\section*{Threshold behaviour of the one-loop vector vertex}

\subsection*{1. Premises}

A virtual photon of momentum $q$, with $s=q^2$, creates a pair of leptons of mass $m$. In the centre-of-mass frame each has the velocity $\beta=\sqrt{1-4m^2/s}$. We use $\hbar=c=1$, the metric $(+,-,-,-)$, $\alpha=e^2/4\pi$, $\hat p=\gamma^\mu p_\mu$ and $\sigma^{\mu\nu}=\frac{i}{2}[\gamma^\mu,\gamma^\nu]$.

(P1) The vertex $-ie\Gamma^\mu$ is computed in Feynman gauge to first order in $\alpha$. Between on-shell spinors $\bar u(p')$ and $u(p)$, with $q=p'-p$, it defines the form factors:
\begin{equation}\label{ff}
\Gamma^\mu=F_1(s)\,\gamma^\mu+F_2(s)\,\frac{i\sigma^{\mu\nu}q_\nu}{2m}.
\end{equation}
Pair production follows by crossing and by continuation to $s+i0$ above $4m^2$.

(P2) The photon has a mass $\lambda$, and terms that vanish as $\lambda\to0$ at fixed $\beta$ are dropped, so that $\lambda\ll m\beta$. The ultraviolet divergence is regulated by subtracting the same graph with a photon mass $\Lambda\to\infty$ (Pauli--Villars).

(P3) Renormalisation is on shell. By the Ward identity, the external-leg corrections and counterterms then amount to subtracting from the loop its contribution to $F_1$ at $s=0$, so that $F_1(0)=1$.

\subsection*{2. Reduction of the loop}

Let the internal leptons carry $k$ and $k'=k+q$. The Feynman rules and the contraction $\gamma^\nu(\hat k'+m)\gamma^\mu(\hat k+m)\gamma_\nu=-2N^\mu$ give
\begin{equation}\label{loop}
\begin{aligned}
\delta\Gamma^\mu&=2ie^2\int\frac{d^4k}{(2\pi)^4}\,
\frac{N^\mu}{(k^2-m^2)(k'^2-m^2)\,[(k-p)^2-\lambda^2]},\\
N^\mu&=\hat k\gamma^\mu\hat k'+m^2\gamma^\mu-2m(k+k')^\mu ,
\end{aligned}
\end{equation}
with $+i0$ in each denominator. Assign the Feynman parameters $x$, $y$ and $z=1-w$, where $w=x+y$, to the three denominators in this order. Since $2p\cdot q=-s$, the reciprocal of their product becomes $2\int dx\,dy\,(\ell^2-\Delta)^{-3}$, taken over $x,y\ge0$, $w\le1$, with
\begin{equation}
\ell=k+yq-zp,\qquad \Delta=w^2m^2-xy\,s+(1-w)\lambda^2 .
\end{equation}
The regulated integral converges, so we may shift to $\ell$. Then $k=\ell+(1-x)p-yp'$ and $k'=\ell+(1-y)p'-xp$. Terms odd in $\ell$ vanish, and $\ell^\mu\ell^\nu\to g^{\mu\nu}\ell^2/4$ turns $\hat\ell\gamma^\mu\hat\ell$ into $-\frac12\ell^2\gamma^\mu$. Between the spinors the Dirac equation gives
\begin{equation}
\begin{aligned}
\hat p\gamma^\mu&\to2p^\mu-m\gamma^\mu,\qquad
\gamma^\mu\hat p'\to2p'^\mu-m\gamma^\mu,\\
\hat p\gamma^\mu\hat p'&\to2m(p+p')^\mu+(s-3m^2)\gamma^\mu .
\end{aligned}
\end{equation}
Collecting terms,
\begin{equation}
\begin{aligned}
N^\mu\to{}&\left[-\tfrac12\ell^2+(1-x)(1-y)s+m^2(4w-w^2-2)\right]\gamma^\mu\\
&-mw(1-w)(p+p')^\mu-m(x-y)(1+w)\,q^\mu .
\end{aligned}
\end{equation}
The $q^\mu$ term is odd under $x\leftrightarrow y$ while $\Delta$ is even, so it integrates to zero. The Gordon identity, $(p+p')^\mu\to2m\gamma^\mu-i\sigma^{\mu\nu}q_\nu$, brings the rest into the form \eqref{ff}:
\begin{equation}
\begin{aligned}
N^\mu&\to\left(B-\tfrac12\ell^2\right)\gamma^\mu+2m^2w(1-w)\,\frac{i\sigma^{\mu\nu}q_\nu}{2m},\\
B&=(1-x)(1-y)s+m^2(w^2+2w-2).
\end{aligned}
\end{equation}
For $s<4m^2$ we have $\Delta>0$, and a Wick rotation gives
\begin{equation}
\begin{aligned}
\int\frac{d^4\ell}{(2\pi)^4}\frac{1}{(\ell^2-\Delta)^3}&=\frac{-i}{32\pi^2\Delta},\\
\int\frac{d^4\ell}{(2\pi)^4}\left[\frac{\ell^2}{(\ell^2-\Delta)^3}-\frac{\ell^2}{(\ell^2-\Delta_\Lambda)^3}\right]&=\frac{i}{16\pi^2}\ln\frac{\Delta_\Lambda}{\Delta},
\end{aligned}
\end{equation}
where $\Delta_\Lambda$ is $\Delta$ with $\Lambda$ in place of $\lambda$. As $\Lambda\to\infty$, the terms in $1/\Delta_\Lambda$ vanish and $\ln\Delta_\Lambda$ becomes independent of $s$, so the subtraction (P3) removes it. Equation \eqref{loop} therefore yields
\begin{equation}\label{par}
\begin{aligned}
F_1-1&=\frac{\alpha}{2\pi}\int dx\,dy\left[\frac{B}{\Delta}-\ln\frac{\Delta}{m^2}\right]-(s=0),\\
F_2&=\frac{\alpha}{2\pi}\int dx\,dy\,\frac{2m^2w(1-w)}{\Delta},
\end{aligned}
\end{equation}
where $(s=0)$ stands for the preceding term at $s=0$.

\subsection*{3. The parameter integrals below threshold}

Put $x=w(1+\xi)/2$ and $y=w(1-\xi)/2$. The integrands are even in $\xi$, so the measure becomes $\int_0^1w\,dw\int_0^1d\xi$. Define
\begin{equation}
r=\frac{s}{4m^2},\qquad P=1-r(1-\xi^2),\qquad L=\ln\frac{m^2}{\lambda^2}.
\end{equation}
Then
\begin{equation}
\Delta=m^2w^2P+(1-w)\lambda^2,\qquad
\frac{B}{m^2}=(4r-2)(1-w)+w^2(2-P).
\end{equation}
The $w$-independent part of $B$ needs the photon mass. The mass acts at $w\sim\lambda/m$, where $1-w\to1$, so
\begin{equation}
\int_0^1\frac{m^2w\,dw}{\Delta}\to\frac{\ln P+L}{2P}.
\end{equation}
The other terms converge at $\lambda=0$, and
\begin{equation}
\int_0^1w\,dw\,\frac{B}{\Delta}=\frac{2r-1}{P}\,(\ln P+L-2)+\frac1P-\frac12 .
\end{equation}
At $s=0$, where $P=1$, this equals $\frac52-L$. After subtraction, the logarithm in \eqref{par} contributes $-\frac12\ln P$. The $w$ integral in $F_2$ equals $1/P$. Three integrals remain:
\begin{equation}
I=\int_0^1\frac{d\xi}{P},\qquad J=\int_0^1\frac{\ln P}{P}\,d\xi,\qquad K=\int_0^1\ln P\,d\xi .
\end{equation}
Integration by parts, with $P=1$ at $\xi=1$ and $r\xi^2=P-(1-r)$, gives $K=-2+2(1-r)I$. Hence
\begin{equation}\label{FIJ}
F_1-1=\frac{\alpha}{2\pi}\Big\{(2r-1)\big[J+(L-2)I\big]+rI+L-2\Big\},\qquad
F_2=\frac{\alpha}{2\pi}\,I .
\end{equation}

For $0<r<1$ write $P=r(\xi^2+\kappa^2)$, with $\kappa=\sqrt{1/r-1}>0$. To isolate the singularity at $\kappa=0$, split each integral as $\int_0^1=\int_0^\infty-\int_1^\infty$. In the first part substitute $\xi=\kappa\tan\theta$ and use $\int_0^{\pi/2}\ln\cos\theta\,d\theta=-\frac{\pi}{2}\ln2$. In the second substitute $\xi=1/\eta$. This gives
\begin{equation}\label{IJ}
rI=\frac{\pi}{2\kappa}-A,\qquad rJ=\frac{\pi}{2\kappa}\ln(4r\kappa^2)-T,
\end{equation}
\begin{equation}\label{AT}
A=\int_0^1\frac{d\eta}{1+\kappa^2\eta^2},\qquad
T=\int_0^1\frac{d\eta}{1+\kappa^2\eta^2}\,\ln\frac{1+\kappa^2\eta^2}{(1+\kappa^2)\,\eta^2}.
\end{equation}
For $|\kappa^2|<1$, both $A$ and $T$ are power series in $\kappa^2$ with real coefficients.

\subsection*{4. Continuation above threshold}

The prescription $s+i0$ means $\kappa^2=-\beta^2-i0$. Thus $\kappa=-i\beta$ and $\ln\kappa^2=\ln\beta^2-i\pi$, while $A$ and $T$ stay real. Equation \eqref{IJ} becomes
\begin{equation}
rI=\frac{i\pi}{2\beta}-A,\qquad
rJ=\frac{\pi^2}{2\beta}-T+\frac{i\pi}{2\beta}\ln(4r\beta^2).
\end{equation}
Insert these in \eqref{FIJ} and use $1/r=1-\beta^2$, so that $(2r-1)/r=1+\beta^2$:
\begin{equation}\label{re}
\begin{aligned}
\mathrm{Re}\,F_1-1&=\frac{\alpha}{2\pi}\left\{(1+\beta^2)\left[\frac{\pi^2}{2\beta}-T-(L-2)A\right]-A+L-2\right\},\\
\mathrm{Re}\,F_2&=-\frac{\alpha}{2\pi}(1-\beta^2)A .
\end{aligned}
\end{equation}

\subsection*{5. Expansion at threshold}

Expanding \eqref{AT} with $\kappa^2=-\beta^2$,
\begin{equation}
\begin{aligned}
A&=1+\tfrac13\beta^2+O(\beta^4),\\
T&=\int_0^1d\eta\left[-2\ln\eta+\beta^2(1-\eta^2-2\eta^2\ln\eta)\right]+O(\beta^4)
=2+\tfrac89\beta^2+O(\beta^4).
\end{aligned}
\end{equation}
The $\beta$-independent term in the braces of \eqref{re} is $-2-(L-2)-1+L-2=-3$, from which the photon mass has cancelled. Therefore
\begin{equation}
\mathrm{Re}\,F_1-1=\frac{\pi\alpha}{4\beta}-\frac{3\alpha}{2\pi}+O(\alpha\beta),\qquad
\mathrm{Re}\,F_2=-\frac{\alpha}{2\pi}+O(\alpha\beta^2).
\end{equation}
Adding the two and doubling gives the result:
\begin{equation}\label{res}
\boxed{\;2\,\mathrm{Re}\,(F_1+F_2-1)=\frac{\pi\alpha}{2\beta}-\frac{4\alpha}{\pi}+O(\alpha\beta)\;}
\end{equation}
By \eqref{re}, the remainder begins with $\frac12\pi\alpha\beta+\frac{\alpha}{\pi}\left(\frac19-\frac43L\right)\beta^2$, so $L$ first enters at order $\beta^2$.

How does the full one-loop result approach the constant in \eqref{res} once the term $\pi\alpha/2\beta$ is removed? The plot shows this difference, computed from \eqref{re} in units of $\alpha/\pi$, against $\beta$ for $L=20$, $30$ and $40$, all of which keep $\lambda\ll m\beta$ over the range drawn. As $\beta\to0$ the three curves merge with the line $-4+\pi^2\beta/2$ and tend to $-4$ whatever the photon mass, while at higher velocity they bend below that line, the more strongly the larger $L$ is.

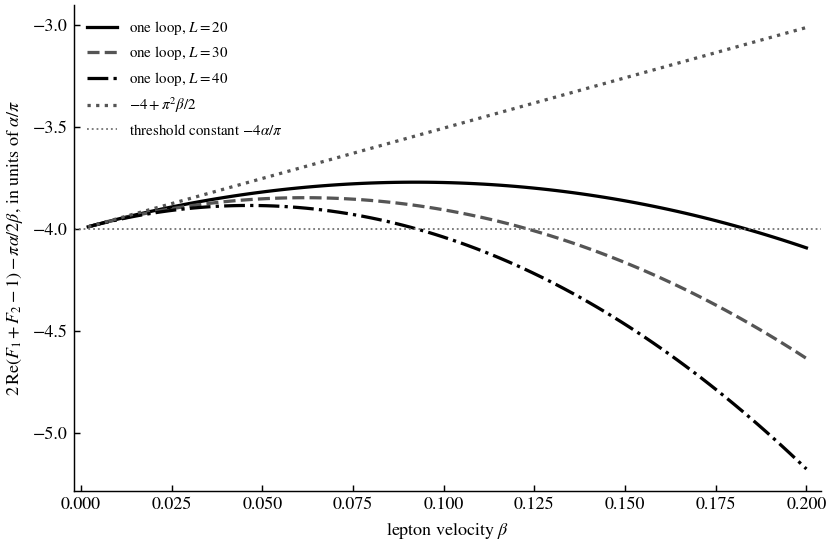

\subsection*{6. The pair rate: Sommerfeld factor and hard correction}

Apply the Gordon identity to \eqref{ff} and cross to the outgoing momenta $p_-=p'$ and $p_+=-p$. The pair current is
\begin{equation}
\bar u(p_-)\left[(F_1+F_2)\,\gamma^\mu-F_2\,\frac{(p_--p_+)^\mu}{2m}\right]v(p_+).
\end{equation}
In the centre-of-mass frame $p_--p_+=(0,2\mathbf p)$ is of order $m\beta$. So is $\bar uv$, because $\sum|\bar uv|^2=2s\beta^2$ when summed over spins. The spin-summed interference of the second term with the Born term is a real trace times $\mathrm{Re}\,F_2$, and is thus of relative order $\alpha\beta^2$. Hence \eqref{res} is the relative first-order vertex correction to the spin-summed rate of producing the pair.

To separate its two terms we add a premise.

(P4) For $\alpha\ll1$ and a non-relativistic pair, free or bound, the amplitude for creation or annihilation factorises. Its modulus is that of the Born amplitude times $|C\psi(0)|$. Here $\psi$ solves the Schr\"odinger equation with reduced mass $m/2$ and potential $-\alpha\exp(-\lambda\rho)/\rho$ at separation $\rho$, and the hard coefficient $C=1+O(\alpha)$ is independent of the state.

For an incident plane wave of unit amplitude, the first Born iteration gives
\begin{equation}
\psi(0)=1+\int d^3\rho\;\frac{m\exp(i|\mathbf p|\rho)}{4\pi\rho}\,
\frac{\alpha\exp(-\lambda\rho)}{\rho}\,\exp(i\mathbf p\cdot\boldsymbol\rho).
\end{equation}
After the angular integration, with $|\mathbf p|=m\beta$ and $\lambda\to0$,
\begin{equation}
\mathrm{Re}\,\psi(0)-1=\frac{\alpha}{2\beta}\int_0^\infty\frac{d\rho}{\rho}\,\exp(-\lambda\rho)\sin(2m\beta\rho)
=\frac{\alpha}{2\beta}\arctan\frac{2m\beta}{\lambda}\to\frac{\pi\alpha}{4\beta}.
\end{equation}
Thus $|\psi(0)|^2$ supplies the whole $1/\beta$ term of \eqref{res} and no constant. This term is the first correction in the Sommerfeld factor, the value of $|\psi(0)|^2$ for an attractive Coulomb potential:
\begin{equation}
S=\frac{X}{1-\exp(-X)}=1+\frac X2+\frac{X^2}{12}+\dots,\qquad X=\frac{\pi\alpha}{\beta}.
\end{equation}
Truncating $S$ at first order requires $X\ll1$, that is, $\beta\gg\pi\alpha$. Matching $|C|^2S$ to one plus \eqref{res} at order $\alpha$ fixes
\begin{equation}\label{hard}
|C|^2=1-\frac{4\alpha}{\pi}=\left(1-\frac{2\alpha}{\pi}\right)^2+O(\alpha^2).
\end{equation}

\subsection*{7. Illustration: triplet true muonium decaying to $e^+e^-$}

Model the $1\,{}^3S_1$ state of $\mu^+\mu^-$ as a Coulomb ground state of two leptons with an assumed mass $m=207\,m_e$. It annihilates through one photon into an electron and a positron, both treated as massless. The radiative correction included in the model is that of the muon vertex.

For muons at rest $s=4m^2$. The spin-summed tensor of the muon current is spatial and equals $8m^2\delta^{ij}$. The singlet cannot couple to a vector, so each triplet state has a current of squared modulus $8m^2$. For emission along the unit vector $\mathbf n$, the spin-summed electron tensor is $2s(\delta^{ij}-n^in^j)$, with angular average $\frac43s\,\delta^{ij}$. The averaged squared amplitude is therefore
\begin{equation}
\overline{|\mathcal M|^2}=\frac{e^4}{s^2}\cdot8m^2\cdot\frac{4s}{3}=\frac83\,e^4 .
\end{equation}
With the two-body phase space $1/8\pi$, the normalisation $1/(2m)^2$ and the Coulomb density $|\psi(0)|^2=(m\alpha/2)^3/\pi$, the lowest-order decay rate is
\begin{equation}
W_0=\frac{\overline{|\mathcal M|^2}}{32\pi m^2}\,|\psi(0)|^2=\frac{m\alpha^5}{6}.
\end{equation}
By (P4) the bound-state density takes the place of $S$, so the $1/\beta$ term of \eqref{res} is already accounted for in $W_0$. The vertex then contributes the factor \eqref{hard}. Restoring $\hbar$ and $c$,
\begin{equation}
W=\frac{mc^2\alpha^5}{6\hbar}\left(1-\frac{4\alpha}{\pi}\right).
\end{equation}
With $1/\alpha=137.036$, the model gives $W_0=0.5542\ \mathrm{ps}^{-1}$. The hard vertex correction lowers this rate by 0.929 per cent, to $W=0.5491\ \mathrm{ps}^{-1}$. The model's partial lifetime for decay into $e^+e^-$ rises from $1/W_0=1.804$ ps to $1/W=1.821$ ps.